\section*{1. Premises and statement}

\textbf{P1 (network).} A connected network consists of $N$ rigid bodies and $g$ joints, each joint linking two different bodies. Its contact graph has a vertex for each body and an edge for each joint. Every edge $e$ is given an arbitrary direction, from a tail body $i$ to a head body $j$. Body $i$ has a reference point $\mathbf r_i$, and joint $e$ has a reference point $\mathbf p_e$.

\textbf{P2 (motions).} Displacements are treated to first order. Body $i$ moves with a twist $\xi_i=(\mathbf t_i,\boldsymbol\omega_i)$, which displaces its point $\mathbf x$ by
\begin{equation}
\mathbf u_i(\mathbf x)=\mathbf t_i+\boldsymbol\omega_i\times(\mathbf x-\mathbf r_i).
\end{equation}

\textbf{P3 (joints).} Joint $e$ permits the relative twists in a linear subspace $F_e$ of dimension $f_e$ and forbids all others. Its reactions do no work on a permitted relative twist.

\textbf{P4 (symmetry).} A finite group $G$ of isometries $h:\mathbf x\mapsto Q\mathbf x+\mathbf d$, with $Q$ orthogonal, permutes the bodies and the joints together with their reference points. It preserves incidence and carries the permitted motions of each joint into those of its image. The network is finite until Section 6.

Sums, differences and products of representations mean the same operations on their characters $\chi$. The totally symmetric representation is $\Gamma_0$. Polar vectors span $\Gamma_T$, with matrices $Q$, and axial vectors span $\Gamma_R$, with matrices $(\det Q)Q$. Hence
\begin{equation}
\chi_T+\chi_R=(1+\det Q)\operatorname{tr}Q ,
\end{equation}
which is $2(1+2\cos\theta)$ for a proper rotation through $\theta$ and zero for an improper operation.

We shall prove that the mechanisms and the states of self-stress span representations $\Gamma(m)$ and $\Gamma(s)$ with
\begin{equation}\label{main}
\Gamma(m)-\Gamma(s)=\bigl[\Gamma(v)-\Gamma_\parallel(e)-\Gamma_0\bigr]\times(\Gamma_T+\Gamma_R)+\Gamma_f .
\end{equation}
Here $\Gamma(v)$ is the permutation representation of the vertices, $\Gamma_\parallel(e)$ is that of arrows along the edges, and $\Gamma_f$ is that of the joint freedoms.

\section*{2. The space of body motions}

The twists of all bodies form a space $\mathcal B$ of dimension $6N$. An orthogonal matrix satisfies $(Q\mathbf b)\times(Q\mathbf c)=(\det Q)\,Q(\mathbf b\times\mathbf c)$, and therefore
\begin{equation}\label{cross}
\bigl[(\det Q)Q\boldsymbol\omega\bigr]\times(Q\mathbf b)=Q(\boldsymbol\omega\times\mathbf b).
\end{equation}
The operation $h$ turns the displacement $\mathbf u_i(\mathbf x)$ into the displacement $Q\mathbf u_i(\mathbf x)$ of the point $h\mathbf x$ of body $hi$. Since $h\mathbf x-\mathbf r_{hi}=Q(\mathbf x-\mathbf r_i)$, equation \eqref{cross} shows that the image motion has the twist
\begin{equation}\label{body}
(h\xi)_{hi}=\bigl(Q\mathbf t_i,\;(\det Q)Q\boldsymbol\omega_i\bigr).
\end{equation}
A body sent to another place contributes nothing to the trace of this map. A body left in place contributes $\chi_T+\chi_R$. The number of bodies left in place is the character $\chi_v(h)$ of $\Gamma(v)$, so
\begin{equation}\label{B}
\Gamma(\mathcal B)=\Gamma(v)\times(\Gamma_T+\Gamma_R).
\end{equation}

\section*{3. The space of constraints}

The relative twist at joint $e$, head minus tail and referred to $\mathbf p_e$, is
\begin{equation}\label{delta}
(\Delta\xi)_e=(\Delta\mathbf t_e,\Delta\boldsymbol\omega_e)
=\bigl(\mathbf u_j(\mathbf p_e)-\mathbf u_i(\mathbf p_e),\;\boldsymbol\omega_j-\boldsymbol\omega_i\bigr).
\end{equation}
Thus $\Delta$ is a linear map from $\mathcal B$ into the space $\mathcal J$, of dimension $6g$, in which each joint carries an arbitrary relative twist.

Put $\varepsilon(h,e)=+1$ if $h$ sends the tail of $e$ to the tail of $he$, and $\varepsilon(h,e)=-1$ if it sends it to the head. Exchanging head and tail changes the sign of \eqref{delta}. With \eqref{body} this gives
\begin{equation}\label{joint}
(\Delta h\xi)_{he}=\varepsilon(h,e)\,\bigl(Q\,\Delta\mathbf t_e,\;(\det Q)Q\,\Delta\boldsymbol\omega_e\bigr).
\end{equation}
We let $G$ act on the whole of $\mathcal J$ by the rule on the right of \eqref{joint}. Then $\Delta h=h\Delta$.

A joint left in place contributes $\varepsilon(h,e)(\chi_T+\chi_R)$ to the trace on $\mathcal J$. The sum of these signs is the character of a set of arrows along the edges:
\begin{equation}\label{J}
\chi_\parallel(h)=\sum_{e:\,he=e}\varepsilon(h,e),\qquad
\Gamma(\mathcal J)=\Gamma_\parallel(e)\times(\Gamma_T+\Gamma_R).
\end{equation}
For an edge left in place, $\varepsilon$ records whether its two ends are exchanged. The character is therefore independent of the directions chosen in P1.

By P4 the permitted relative twists form an invariant subspace $\mathcal F=\bigoplus_eF_e$ of $\mathcal J$. Its representation is $\Gamma_f$, with
\begin{equation}
\chi_f(h)=\sum_{e:\,he=e}\operatorname{tr}\bigl(h|_{F_e}\bigr),
\end{equation}
where each trace includes the sign $\varepsilon$. A ball joint at $\mathbf p_e$ demands $\Delta\mathbf t_e=0$ and leaves $\Delta\boldsymbol\omega_e$ free. For a network of ball joints, \eqref{joint} then gives
\begin{equation}\label{ball}
f_e=3,\qquad \Gamma_f=\Gamma_\parallel(e)\times\Gamma_R .
\end{equation}

Choose any length $\ell$, and give $\mathcal B$ and $\mathcal J$ the inner product $\mathbf t\cdot\mathbf t'+\ell^2\boldsymbol\omega\cdot\boldsymbol\omega'$, summed over bodies or joints. The actions \eqref{body} and \eqref{joint} preserve it. Consequently the orthogonal complement of an invariant subspace is invariant, and the orthogonal projector onto it commutes with $G$. The constraint space $\mathcal K$, defined as the complement of $\mathcal F$ in $\mathcal J$, thus spans
\begin{equation}\label{K}
\Gamma(\mathcal K)=\Gamma_\parallel(e)\times(\Gamma_T+\Gamma_R)-\Gamma_f .
\end{equation}

\section*{4. Mechanisms, self-stresses and the criterion}

Let $\Pi$ project $\mathcal J$ onto $\mathcal K$, and define the compatibility map $C=\Pi\Delta$ from $\mathcal B$ to $\mathcal K$. It commutes with $G$, because both factors do. A motion respects every joint when $\Delta\xi$ lies in $\mathcal F$, that is, when $C\xi=0$.

\textbf{Mechanisms.} The kernel of $C$ contains the motions of the network as one rigid body, $\mathbf t_i=\mathbf t+\boldsymbol\omega\times\mathbf r_i$ and $\boldsymbol\omega_i=\boldsymbol\omega$, for which $\Delta\xi=0$. Put the origin at the mean of the points $\mathbf r_i$, which $G$ leaves fixed. Then $\mathbf t$ is a polar vector and $\boldsymbol\omega$ an axial vector, so these motions span $\Gamma_{\rm rig}=\Gamma_T+\Gamma_R$. The mechanisms are their orthogonal complement within the kernel, of dimension $m$:
\begin{equation}\label{ker}
\Gamma(\ker C)=\Gamma(m)+\Gamma_{\rm rig}.
\end{equation}

\textbf{Self-stresses.} Let joint $e$ exert a force $\mathbf P_e$ at $\mathbf p_e$ and a couple $\mathbf L_e$ on its head body, and their opposites on its tail body. With $\sigma_e=(\mathbf P_e,\mathbf L_e/\ell^2)$, the work done in a motion $\xi$ is
\begin{equation}
W=\sum_e\bigl(\mathbf P_e\cdot\Delta\mathbf t_e+\mathbf L_e\cdot\Delta\boldsymbol\omega_e\bigr)=\langle\sigma,\Delta\xi\rangle .
\end{equation}
By P3, $\sigma$ is orthogonal to $\mathcal F$. It therefore lies in $\mathcal K$, and $W=\langle\sigma,C\xi\rangle$. A self-stress is a set of reactions that holds every body in equilibrium without external load. By the principle of virtual work this means $W=0$ for all $\xi$. The self-stresses are thus the orthogonal complement of the image of $C$ in $\mathcal K$, of dimension $s$:
\begin{equation}\label{coker}
\Gamma(\mathcal K)=\Gamma(\operatorname{im}C)+\Gamma(s).
\end{equation}

\textbf{Elimination of the image.} The map $C$ sends the orthogonal complement of its kernel one-to-one onto its image and commutes with $G$. These two spaces carry equivalent representations, so
\begin{equation}\label{rank}
\Gamma(\mathcal B)=\Gamma(\ker C)+\Gamma(\operatorname{im}C).
\end{equation}
Subtracting \eqref{coker} from \eqref{rank} and using \eqref{ker} gives
\begin{equation}\label{index}
\Gamma(m)-\Gamma(s)=\Gamma(\mathcal B)-\Gamma(\mathcal K)-\Gamma_{\rm rig}.
\end{equation}
Insert \eqref{B}, \eqref{K} and $\Gamma_{\rm rig}=\Gamma_0\times(\Gamma_T+\Gamma_R)$. Collecting the three terms that contain the factor $\Gamma_T+\Gamma_R$ yields \eqref{main}, which is thereby proved under P1--P4.

At the identity the characters are $\chi_v=N$, $\chi_\parallel=g$, $\chi_T+\chi_R=6$ and $\chi_f=\sum_ef_e$. Equation \eqref{main} then becomes the Kutzbach count
\begin{equation}\label{count}
m-s=6(N-1-g)+\sum_ef_e .
\end{equation}

\section*{5. Site symmetry and hidden mechanisms}

Write $(\Lambda,\Lambda')=|H|^{-1}\sum_{h\in H}\chi_\Lambda(h)^*\chi_{\Lambda'}(h)$ for two representations of a group $H$. The coefficient of an irreducible representation $\mu$ of $G$ in \eqref{index} is
\begin{equation}
c_\mu=\bigl(\mu,\Gamma(m)\bigr)-\bigl(\mu,\Gamma(s)\bigr).
\end{equation}
Both terms on the right are non-negative integers. A positive $c_\mu$ therefore guarantees at least $c_\mu$ sets of mechanisms of species $\mu$, and a negative one guarantees at least $|c_\mu|$ sets of self-stresses. A mechanism and a self-stress of the same species cancel. The scalar count is the single sum $\sum_\mu c_\mu\dim\mu$, which can be zero or negative while some $c_\mu$ is positive.

Let $G_i$ and $G_e$ be the site groups that leave body $i$ and joint $e$ in place. The group $G$ permutes transitively the subspaces belonging to one orbit of bodies or joints. By the definition of induction, that orbit spans the representation induced from the site group of one member:
\begin{equation}
\Gamma(\mathcal B)=\sum_{\text{orbits }i}(\Gamma_T+\Gamma_R)\uparrow G,\qquad
\Gamma(\mathcal K)=\sum_{\text{orbits }e}\kappa_e\uparrow G .
\end{equation}
Here $\kappa_e$ is the representation of $G_e$ on the constraints of joint $e$. For a ball joint it is $\varepsilon\times\Gamma_T$. Frobenius reciprocity replaces each induction by a subduction:
\begin{equation}\label{frob}
c_\mu=\sum_{\text{orbits }i}(\mu\downarrow G_i,\Gamma_T+\Gamma_R)-\sum_{\text{orbits }e}(\mu\downarrow G_e,\kappa_e)-(\mu,\Gamma_{\rm rig}).
\end{equation}

\textbf{A zero count.} Take two regular octahedra that share an edge. Their centres lie on the $x$ axis, on either side of the origin, and the two shared corners are ball joints on the $z$ axis. With $N=g=2$, equation \eqref{count} gives $m-s=0$.

The group $D_{2h}$ consists of the matrices $Q=\operatorname{diag}(q_x,q_y,q_z)$ with entries $\pm1$. The bodies stay in place when $q_x=1$. The joints stay in place when $q_z=1$, and their ends are exchanged when $q_x=-1$. Hence $\chi_v=1+q_x$ and $\chi_\parallel=q_x(1+q_z)$. Also $\chi_T=q_x+q_y+q_z$ and $\chi_R=q_yq_z+q_zq_x+q_xq_y$. Equations \eqref{main} and \eqref{ball} give
\begin{equation}
\chi_m-\chi_s=q_x\chi_R-q_xq_z\chi_T=q_x^2q_y-q_xq_z^2=q_y-q_x .
\end{equation}
The zero count thus hides a mechanism that transforms like $y$ and a self-stress that transforms like $x$. The mechanism folds the pair about the shared edge. The self-stress stretches that edge in one body and compresses it in the other.

\section*{6. Periodic networks}

\textbf{P5 (supercell).} The network is infinite and periodic. Twists and reactions repeat with a supercell of fixed size and shape, and $N$ and $g$ count the bodies and joints in one supercell. The finite group $G$ is a space group of the network that preserves the supercell lattice, taken modulo the supercell translations. The mechanisms of this problem are called rigid unit modes.

Equations \eqref{body} and \eqref{delta} contain positions through the vectors $\mathbf p_e-\mathbf r_i$ between a joint and a body that meets it. These vectors are unchanged by a supercell translation, so the derivation of \eqref{index} holds as it stands.

The rigid motions do change. The field $\mathbf t+\boldsymbol\omega\times\mathbf x$ is periodic when $\boldsymbol\omega\times\mathbf A=0$ for three independent supercell vectors $\mathbf A$, which forces $\boldsymbol\omega=0$. Hence $\Gamma_{\rm rig}=\Gamma_T$, and
\begin{equation}
\Gamma(m)-\Gamma(s)=\bigl[\Gamma(v)-\Gamma_\parallel(e)\bigr]\times(\Gamma_T+\Gamma_R)+\Gamma_f-\Gamma_T .
\end{equation}
For ball joints, \eqref{ball} reduces this to
\begin{equation}\label{per}
\Gamma(m)-\Gamma(s)=\Gamma(v)\times(\Gamma_T+\Gamma_R)-\Gamma_\parallel(e)\times\Gamma_T-\Gamma_T .
\end{equation}

\section*{7. The net of corner-sharing octahedra}

The ReO$_3$-type net is modelled by rigid regular octahedra centred at the points $a(n_1,n_2,n_3)$, with integer $n_\alpha$. Each shared corner is a ball joint, at $\pm(a/2)\hat{\mathbf x}_\alpha$ from a centre, where $\hat{\mathbf x}_\alpha$ is a unit vector along a cube axis. Edges point along $+\hat{\mathbf x}_\alpha$. The space group is $Pm\bar3m$, with site groups $O_h$ for a body and $D_{4h}$ for a joint. We take the $2\times2\times2$ supercell.

\textbf{Separation by wave vector.} A translation by $a\hat{\mathbf x}_\alpha$ has order two in $G$, so its eigenvalues are $\eta_\alpha=\exp(ik_\alpha a)=\pm1$. The eight sign patterns fall into four stars: $\mathbf k=0$, and $X$, $M$ and $R$ with one, two and three minus signs. Since $C$ commutes with the translations, \eqref{per} holds for each pattern separately. The group that acts is the little group of point operations preserving the pattern. By the little-group theorem, each of its irreducible representations induces one of $G$, with the dimension multiplied by the number of arms of the star. The last term of \eqref{per} belongs to $\mathbf k=0$.

Point operations are taken about the centre of an octahedron. In $D_{4h}$ the fourfold axis is $z$, and $B_{1g}$, $B_{2g}$ and $B_{2u}$ transform like $x^2-y^2$, $xy$ and $z(x^2-y^2)$. Then $\Gamma_T=T_{1u}$ and $\Gamma_R=T_{1g}$ in $O_h$, while $\Gamma_T=A_{2u}+E_u$ and $\Gamma_R=A_{2g}+E_g$ in $D_{4h}$.

\textbf{Vertices and edges.} The vertices carry the single pattern $\eta_1^{n_1}\eta_2^{n_2}\eta_3^{n_3}$, which the little group leaves unchanged. Thus $\Gamma(v)=A_{1g}$ at each wave vector.

The edges carry one such pattern for each direction $\alpha$, the amplitude of an edge being that of its tail. Consider the edge from the origin to $a\hat{\mathbf x}_\alpha$. If $Q_{\alpha\alpha}=0$, it is sent to another axis and contributes nothing to the trace. If $Q_{\alpha\alpha}=1$, it stays in place and contributes $1$. If $Q_{\alpha\alpha}=-1$, it becomes the reverse of the edge from $-a\hat{\mathbf x}_\alpha$ to the origin and contributes $-\eta_\alpha$. Together these cases give
\begin{equation}
\chi_\parallel(Q)=\sum_{\alpha:\,\eta_\alpha=+1}Q_{\alpha\alpha}+\sum_{\alpha:\,\eta_\alpha=-1}Q_{\alpha\alpha}^2 .
\end{equation}
This is the character of the functions $x_\alpha$ for $\eta_\alpha=+1$ together with $x_\alpha^2$ for $\eta_\alpha=-1$. Reading off $\Gamma_\parallel(e)$ from these functions and multiplying by $\Gamma_T$ gives the constraint representations:
\begin{equation}
\begin{aligned}
\mathbf k=0:\quad&T_{1u}\times T_{1u}=A_{1g}+E_g+T_{1g}+T_{2g},\\
X:\quad&(A_{1g}+E_u)\times(A_{2u}+E_u)\\
&\quad=A_{2u}+E_u+E_g+A_{1g}+A_{2g}+B_{1g}+B_{2g},\\
M:\quad&(A_{1g}+B_{1g}+A_{2u})\times(A_{2u}+E_u)\\
&\quad=A_{2u}+2E_u+B_{2u}+A_{1g}+E_g,\\
R:\quad&(A_{1g}+E_g)\times T_{1u}=2T_{1u}+T_{2u}.
\end{aligned}
\end{equation}
Subtract each from $\Gamma_T+\Gamma_R$, and remove a further $\Gamma_T$ at $\mathbf k=0$:
\begin{equation}\label{table}
\begin{array}{ccccl}
\text{star}&(\eta_1,\eta_2,\eta_3)&\text{arms}&\text{group}&\Gamma(m)-\Gamma(s)\\ \hline
\mathbf k=0&(+,+,+)&1&O_h&-A_{1g}-E_g-T_{2g}\\
X&(+,+,-)&3&D_{4h}&-A_{1g}-B_{1g}-B_{2g}\\
M&(-,-,+)&3&D_{4h}&A_{2g}-A_{1g}-B_{2u}-E_u\\
R&(-,-,-)&1&O_h&T_{1g}-T_{1u}-T_{2u}
\end{array}
\end{equation}
The positive terms guarantee one rigid unit mode $A_{2g}$ on each arm of $M$ and a triplet $T_{1g}$ at $R$.

\textbf{Check by subduction.} The triplet at $R$ subduces to $T_{1g}$ at the body site, so the first sum in \eqref{frob} is $1$. At the joint $(a/2)\hat{\mathbf x}_3$, each operation that reverses $z$ is a point operation followed by the translation $a\hat{\mathbf x}_3$, which supplies a factor $-1$. The triplet therefore subduces to $(A_{2g}+E_g)\times A_{2u}=A_{1u}+E_u$. The constraints span $\kappa_e=A_{2u}\times(A_{2u}+E_u)=A_{1g}+E_g$. These have no species in common, and the rigid translations lie at $\mathbf k=0$, so $c_\mu=1$, in agreement with \eqref{table}.

\textbf{Check by direct solution.} For twists $(\mathbf t,\boldsymbol\omega)\,\eta_1^{n_1}\eta_2^{n_2}\eta_3^{n_3}$, the condition $\Delta\mathbf t_e=0$ reads
\begin{equation}\label{direct}
(\eta_\alpha-1)\,\mathbf t-\frac a2(\eta_\alpha+1)\,\boldsymbol\omega\times\hat{\mathbf x}_\alpha=0,\qquad\alpha=1,2,3 .
\end{equation}
A direction with $\eta_\alpha=-1$ forces $\mathbf t=0$. A direction with $\eta_\alpha=+1$ forces $\boldsymbol\omega$ to be parallel to $\hat{\mathbf x}_\alpha$, so two such directions force $\boldsymbol\omega=0$. The solutions are the uniform translations at $\mathbf k=0$, none at $X$, a rotation about $z$ at $M$, and an arbitrary rotation at $R$. Hence no mechanism has cancelled in \eqref{table}: its positive terms are $\Gamma(m)$ and its negative terms give $\Gamma(s)$.

In both kinds of mode, neighbours in a layer normal to a cubic tilt axis turn in opposite senses. Successive layers turn in phase at $M$ and in antiphase at $R$.

\section*{8. Numerical illustration: tilts in SrTiO$_3$}

Apply the model to the TiO$_6$ framework of cubic SrTiO$_3$, treating the octahedra as rigid and assigning no constraint to the Sr ions. The compiled room-temperature lattice constant is $a=3.905$~\AA\ (listed by Zhang, 2017).

The supercell has $N=8$ bodies and $g=24$ joints, hence 48 body freedoms and 72 constraints. At the identity, \eqref{per} gives
\begin{equation}
m-s=6N-3g-3=-27,
\end{equation}
a count that guarantees no mechanism. Weighting the dimensions in \eqref{table} by the numbers of arms gives instead
\begin{equation}
m=3\cdot1+3=6,\qquad s=6+3\cdot3+3\cdot4+6=33,
\end{equation}
with the same difference.

Give the $R$ mode about $z$ an assumed angle $\varphi=0.04$~rad; the lengths that follow belong to the model. The oxygen corners on the tilt axis stay fixed. The other four move, to first order, by $a\varphi/2=7.81$~pm.

To test the joints, turn each octahedron through the finite angle with its centre held fixed. The octahedron at the origin carries its corner to $(a/2)(\cos\varphi,\sin\varphi,0)$. Its neighbour at $(a,0,0)$, turned through $-\varphi$, carries the matching corner to $(a,0,0)+(a/2)(-\cos\varphi,\sin\varphi,0)$. The two corners are separated by
\begin{equation}
\delta_R=a(1-\cos\varphi)=0.312\ \text{pm},
\end{equation}
which is of second order in $\varphi$, as P2 allows for a mechanism.

If the neighbour turns through $+\varphi$, as in the rotation at $\mathbf k=0$, the $y$ coordinate of its corner changes sign and the separation is
\begin{equation}
\delta_0=a\sqrt{(1-\cos\varphi)^2+\sin^2\varphi}=2a\sin\frac{\varphi}{2}=15.6\ \text{pm}.
\end{equation}
This is of first order in $\varphi$ and is 50.0 times as large. The uniform rotation, whose species $T_{1g}$ is cancelled by a constraint at $\mathbf k=0$, opens the joints. The alternating rotation, whose species $T_{1g}$ survives at $R$ in \eqref{table}, is a rigid unit mode.

Two nearly straight lines, of slopes 1 and 2, distinguish the uniform from the alternating rotation when $\delta_0$ and $\delta_R$ are plotted against $\varphi$ on logarithmic axes, at fixed $a=3.905$~\AA. The ratio $\delta_0/\delta_R=1/\sin(\varphi/2)$ is 50.0 at the marked angle $\varphi=0.04$~rad and grows without limit as the tilt goes to zero.

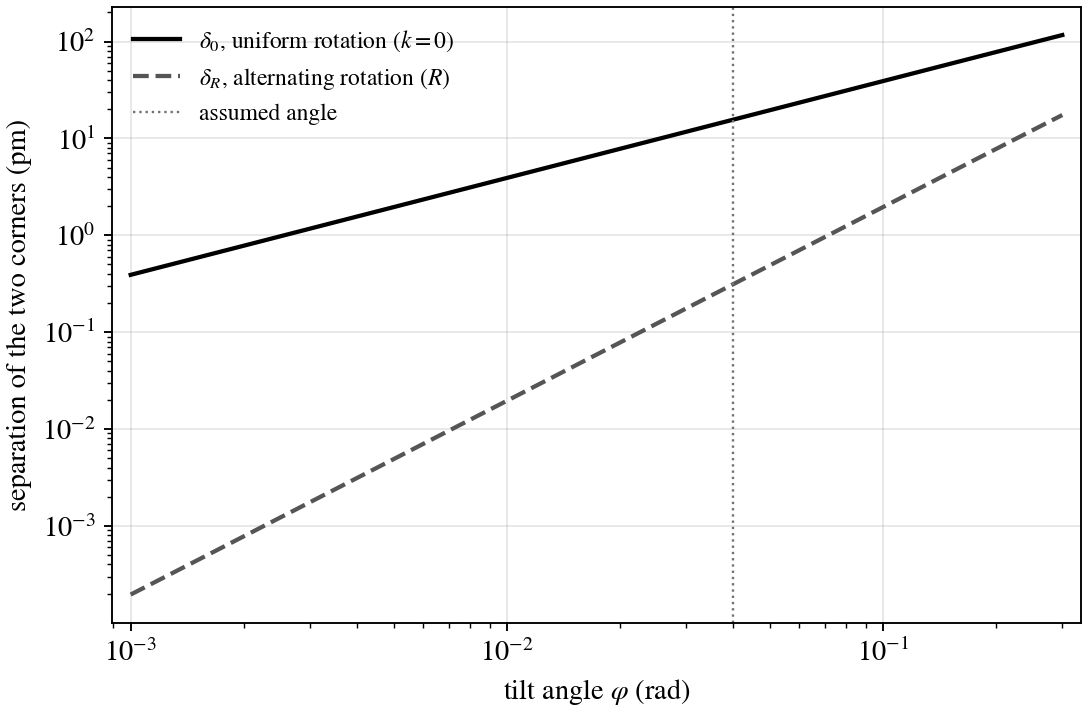

